Does a leak through a scratched gasket go up or down when the helium tracer is replaced by chlorine?

Question

A metal gasket has a scratch running across its sealing face. I measure the leak with helium as the tracer, but the seal has to hold chlorine, Cl₂. I have two operating conditions, both at 300 K, with all pressures absolute:

Condition A: 10 Pa upstream, vacuum downstream.
Condition B: 200 kPa upstream, 100 kPa downstream.

The molecular masses are 4.003 amu for helium and 70.9 amu for chlorine. Chlorine is heavier, so I expect its leak to be smaller than the helium reading. Is that right in both conditions? And which way, and by how much, do the leak and the conversion factor move if I change the pressures, the size of the scratch or the temperature, if I dilute the tracer, or if I test in A and operate in B?

Answer

Your expectation is right in molecular flow. In laminar viscous flow the mass drops out, and the gas with the lower viscosity leaks faster. For the model below, changing from helium to chlorine multiplies the leak rate by 0.238 in A and by 1.54 in B, through the same scratch.

Model and conventions

The leak rate Q is the throughput, pressure times volume flow, at the gas temperature T. For an ideal gas Q = kTṄ, where k is Boltzmann's constant and Ṅ is the number of molecules passing per second. The mass flow is mṄ, with m the mass of one molecule. The conversion factor is C = Q_Cl/Q_He, taken for the same channel, the same temperature and the same upstream and downstream pressures p_u and p_d.

Replace the scratch by a straight circular channel with an assumed radius a = 5 μm and an assumed length L = 5 mm. Since L ≫ a, I treat it as a long tube and leave out end effects. The coordinate z points downstream. The flow is steady and isothermal, one pure ideal gas fills the channel and both ends, and the gas neither reacts with the wall nor accumulates on it.

The two gases are model gases with your masses and with assumed, pressure-independent viscosities at 300 K: μ_He = 2.0 × 10⁻⁵ Pa·s and μ_Cl = 1.3 × 10⁻⁵ Pa·s. Every number that depends on the channel dimensions or on a viscosity is a result of this model.

The molecular law

Suppose that molecules collide with the wall but not with each other, and that they leave the wall diffusely. Those leaving at position z then have the velocity distribution of an equilibrium gas of the local number density n(z), with mean speed v̄ = √(8kT/(πm)).

Pick a point in a cross-section and a flight direction with polar angle θ to the axis and azimuth φ. Let s be the distance back to the wall along that flight, projected on the cross-section. The molecule started at z − s cot θ, so to first order in the gradient it represents a density n − s cot θ (dn/dz). The axial flux per unit solid angle is this density times (v̄/4π) cos θ. On integrating with the solid angle sin θ dθ dφ and over the area A, the uniform term cancels and leaves

Ṅ = −(v̄/4π)(dn/dz) ∫cos²θ dθ ∫dφ ∫s dA.

The θ integral, from 0 to π, is π/2. For fixed φ, cut the disc into chords of length ℓ = 2√(a² − y²), where y is the distance from the centre. Each strip contributes (ℓ²/2) dy, and the sum from y = −a to a is 8a³/3. The φ integral gives 2π, so Ṅ = −(2π/3)a³v̄ (dn/dz). In steady flow Ṅ is the same at every z, so the gradient is constant. With p = nkT,

Q = (2π/3) a³ v̄ (p_u − p_d)/L.   (1)

The gas enters through v̄, which is proportional to 1/√m. Hence

C = √(m_He/m_Cl) in molecular flow.   (2)

The viscous law

Now suppose that the gas is a Newtonian fluid in laminar flow, with no slip at the wall, with inertia left out and with the pressure uniform over each cross-section. Let w(r) be the axial velocity at radius r. Balancing pressure against shear on a coaxial cylinder gives μ dw/dr = (r/2) dp/dz. With w(a) = 0,

w(r) = −(a² − r²)(dp/dz)/(4μ).

Integration over the cross-section gives the volume flow −(πa⁴/(8μ)) dp/dz. The gas expands as it goes, and the quantity that is constant along the channel is the throughput, Q = −(πa⁴/(8μ)) p dp/dz. Integrating from inlet to outlet,

Q = πa⁴(p_u² − p_d²)/(16μL).   (3)

The gas now enters through μ. Hence

C = μ_He/μ_Cl in laminar viscous flow.   (4)

Which law belongs to which condition

Define the mean free path by λ = (μ/p)√(πkT/(2m)) = πμv̄/(4p), and the Knudsen number by Kn = λ/(2a). Law (1) is the limit Kn ≫ 1. Law (3) is the limit Kn ≪ 1, for slow flow.

In A the Knudsen number is smallest at the inlet, where it is 198 for helium and 30.6 for chlorine. In B it is largest at the outlet, where it is 0.0198 and 0.00306. I therefore use (1) in A and (3) in B. Over all the pure-gas cases below, the smallest Kn in A is 20.4 and the largest in B is 0.0246.

Slow flow means two things here. With the Reynolds number Re = 2mṄ/(πaμ), the ratio of inertial to viscous force is of order Re·a/L, and this must be small. The mean outlet speed must also be small compared with √(kT/m). Over the same cases in B, the largest Re is 42, the largest Re·a/L is 0.042, and the largest speed ratio is 0.10.

Change 1: replace helium by chlorine

Reasoning. At equal pressure and temperature the two gases have equal number densities. In A the distribution of flight paths is set by the wall, and heavier molecules travel the same paths more slowly, so the leak falls. In B the same pressure gradient works against viscous stress. The model chlorine is the less viscous gas, so it moves faster and the leak rises.

Calculation. The mean speeds are 1260 m/s for helium and 299 m/s for chlorine. Laws (1) and (3) give

A: Q_He = 6.60 × 10⁻¹⁰ Pa·m³/s, Q_Cl = 1.57 × 10⁻¹⁰ Pa·m³/s, C = 0.238.
B: Q_He = 3.68 × 10⁻⁵ Pa·m³/s, Q_Cl = 5.66 × 10⁻⁵ Pa·m³/s, C = 1.54.

The leak falls by 76 % in A and rises by 54 % in B. Using the mass rule (2) in B would underestimate the model's chlorine leak by a factor of 6.47. The sign in A follows from the masses, whereas the sign in B follows from the assumed ordering μ_Cl < μ_He.

The ratio of mass flows is C·m_Cl/m_He, which is 4.21 in A and 27.2 in B. In A, therefore, fewer molecules escape after the swap, but more mass does.

Each further change starts again from the original conditions.

Change 2: raise the pressure

Reasoning. Law (1) is proportional to the pressure difference. Law (3) contains p_u² − p_d² = 2p̄(p_u − p_d), where p̄ = (p_u + p_d)/2 is the mean pressure: the difference drives the gas, and a higher mean pressure packs more molecules into each volume moved. Raising the inlet pressure increases the difference in both conditions, and in B it gains a second time through p̄.

Calculation. Multiply p_u by 1.5, to 15 Pa in A and 300 kPa in B. In A the leak grows by a factor of 1.50. In B the difference grows by a factor of 2 and the mean pressure by 1.33, so the leak grows by 2.67.

Now raise the outlet pressure as well, to 5 Pa in A and 200 kPa in B, which restores the original differences. The leak in A returns to its original value, while the leak in B stays at 1.67 times its original value. Raising both ends equally thus tells the two laws apart without any knowledge of a, L or μ.

The pressure factors are common to both gases, so C is unchanged in each condition.

Change 3: widen or lengthen the scratch

Reasoning. In A a larger radius offers more area, proportional to a², and longer flights between wall collisions, proportional to a. In B it offers the same gain in area and a mean velocity proportional to a². Both leaks rise, the viscous one more steeply. A longer channel lowers the gradient in both.

Calculation. Multiplying a by 1.2 multiplies the leak by 1.73 in A and by 2.07 in B. Doubling L halves it in both. The geometry cancels in (2) and (4), so you can convert a reading without knowing the size of the scratch, provided that both gases are in the same limiting regime.

Change 4: warm the gasket

Hold the end pressures and the channel dimensions fixed. For the viscosities take μ ∝ T^ω, with assumed exponents ω_He = 0.7 and ω_Cl = 0.9.

Reasoning. In A the molecules speed up as √T while their density falls as 1/T. The number passing per second therefore falls as 1/√T, but the throughput kTṄ rises as √T. In B the model gases become more viscous, so Q falls as T^(−ω) and Ṅ falls as T^(−ω−1).

Calculation. Going from 300 K to 360 K multiplies Q in A by 1.10 for either gas, and Ṅ by 0.913. The conversion factor (2) does not move. In B the throughput is multiplied by 0.880 for helium and by 0.849 for chlorine. The conversion factor (4) scales as T^(ω_He − ω_Cl) and drops from 1.54 to 1.48. The same warming thus moves the throughput in opposite directions in the two conditions.

Change 5: dilute the tracer

Replace the pure helium by a mixture with helium mole fraction x = 0.1 in a carrier gas, at the same total pressures, and take each condition to remain in its regime. The detector reports the helium throughput Q_tr. In B, suppose that the mixture moves as one fluid of uniform composition, with an assumed viscosity μ_mix = 1.8 × 10⁻⁵ Pa·s.

Reasoning. In A the helium atoms do not meet the carrier, so they respond to their own partial pressure and the reading falls by the factor x. In B helium makes up a fraction x of a flow that is set by the viscosity of the mixture. With μ_mix < μ_He, the reading falls by less than the dilution suggests.

Calculation. In A, Q_tr = xQ_He, and the chlorine leak is Q_Cl = √(m_He/m_Cl) Q_tr/x = 2.38 Q_tr. In B,

Q_tr = x(μ_He/μ_mix) Q_He = 0.111 Q_He,

Q_Cl = (μ_mix/μ_Cl) Q_tr/x = 13.8 Q_tr.

Dividing the reading by x and then applying the pure-helium factor (4) would overestimate the model's chlorine leak by 11 %.

Change 6: test in A, operate in B

Reasoning. Here the regime changes between test and service, so neither (2) nor (4) applies. Suppose you convert the reading with the mass rule and scale it by the ratio of pressure differences. That amounts to using (1) for chlorine in B. But the leak per unit pressure difference is independent of pressure in (1) and proportional to p̄ in (3), so at a high enough mean pressure this estimate comes out too low.

Calculation. For one gas and one pair of end pressures, dividing (3) by (1) gives

Q_viscous/Q_molecular = 3ap̄/(16μv̄) = 3π/(128 Kn),   (5)

with Kn evaluated at p̄. For chlorine in B this Knudsen number is 0.00204. The scaled estimate is 1.57 × 10⁻⁶ Pa·m³/s, and the viscous result of 5.66 × 10⁻⁵ Pa·m³/s is 36.1 times as large.

Chlorine lies below helium on the flat lines of the molecular law (1), which apply in A, but above it on the rising lines of the viscous law (3), which apply in B. The plot shows the leak per unit pressure difference against p̄ for a = 5 μm, L = 5 mm and T = 300 K, with each law extended beyond its own regime. The two laws cross at 4.2 kPa for chlorine and 27 kPa for helium, and the gap between the two chlorine lines at B is the factor of 36.1 that the scaled estimate misses.

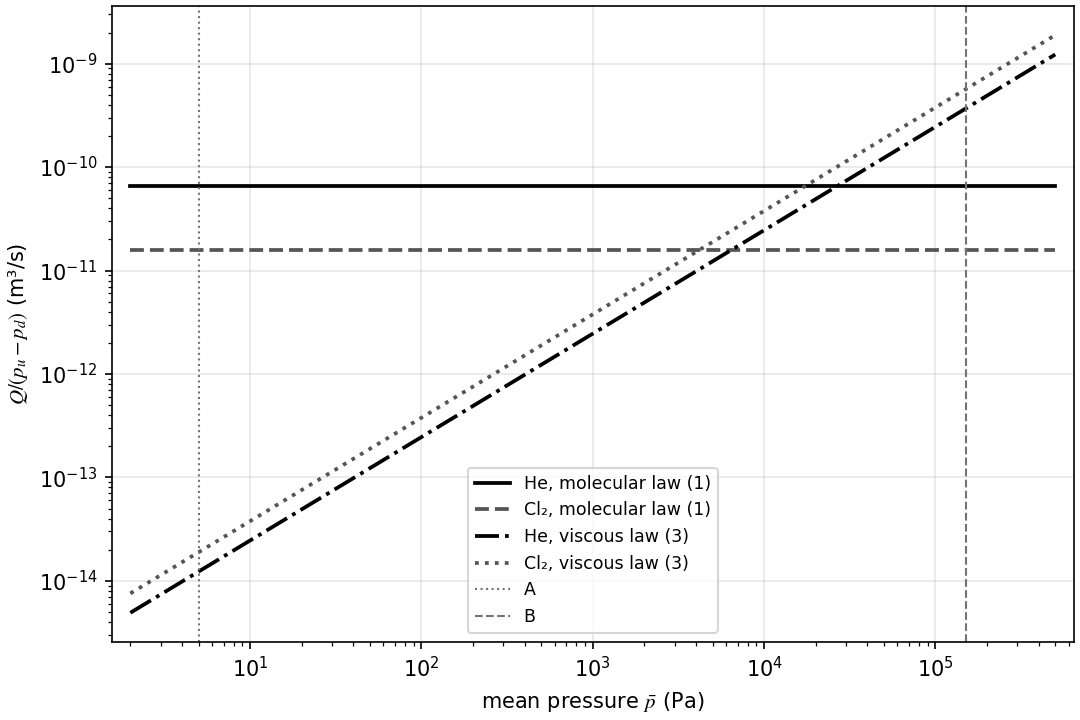

The conversion across the regimes is (3) for chlorine in B divided by (1) for helium in A:

Q_Cl(B)/Q_He(A) = 3a (p_u² − p_d²)_B / [32 μ_Cl v̄_He (p_u − p_d)_A].   (6)

For the model channel this is 8.59 × 10⁴. The length has cancelled, but one power of the radius remains. Replace the single scratch by eight parallel channels of the same length and half the radius. The helium reading in A is multiplied by 8 × (1/2)³ = 1, while the chlorine leak in B is multiplied by 8 × (1/2)⁴ = 1/2. Two gaskets with the same helium reading in A can therefore differ by a factor of 2 in their chlorine leak in B. A helium test made in B itself, with both gases in viscous flow, removes this dependence on the radius and converts by (4).